# A resonance with fixed or self-consistent broadening

In spectroscopy, a second decay channel of fixed width $\gamma$ lowers a Lorentzian's peak by the factor $\Gamma/(\Gamma+\gamma)$. The same factor gives the resonant conductance of a model one-site conductor with equal contacts, total contact width $\Gamma$ and elastic phonon scattering, without thermal smearing.

What changes is $\gamma$. With $D=(2N+1)M^2$, where $M$ is the electron-phonon coupling and $N$ the phonon occupation, one insertion takes the scattering rate from the unscattered level: $\gamma=4D/\Gamma$. Self-consistently, broadening lowers the density of states at resonance and so weakens the scattering: $\gamma=4D/(\Gamma+\gamma)$.

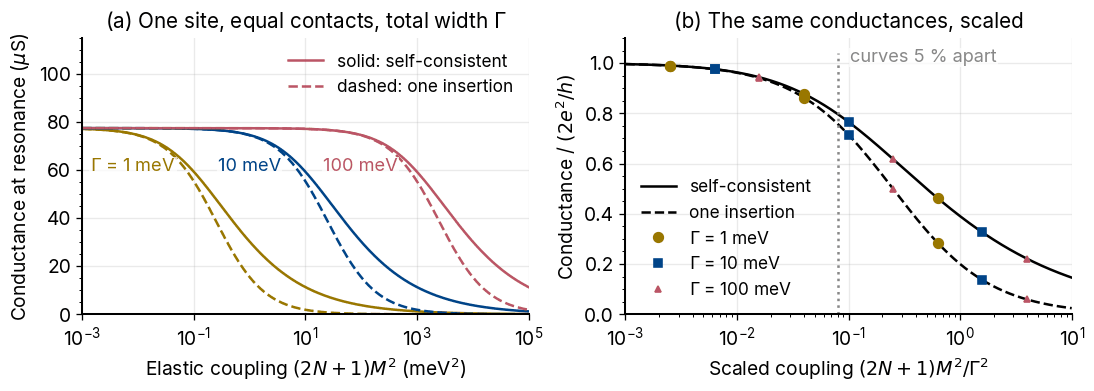

In (b), the reciprocal of a curve's height is the total width in units of $\Gamma$. At scaled coupling 1, the dashed curve gives $5\Gamma$; the solid one gives only about half that.

The fixed-width formula $1/(1+4D/\Gamma^2)$ stays within 5% up to the dotted line, $D\approx0.08\,\Gamma^2$. Follow that line to the solid curve: the drop from 1 is the scattering loss already covered. For $\Gamma=10$ meV the range ends near 8 meV²; ten times the contact width extends it a hundredfold, the two-decade shift between neighbouring colours in (a).

Both versions conserve current here, so balanced terminals won't reveal when the range has been left.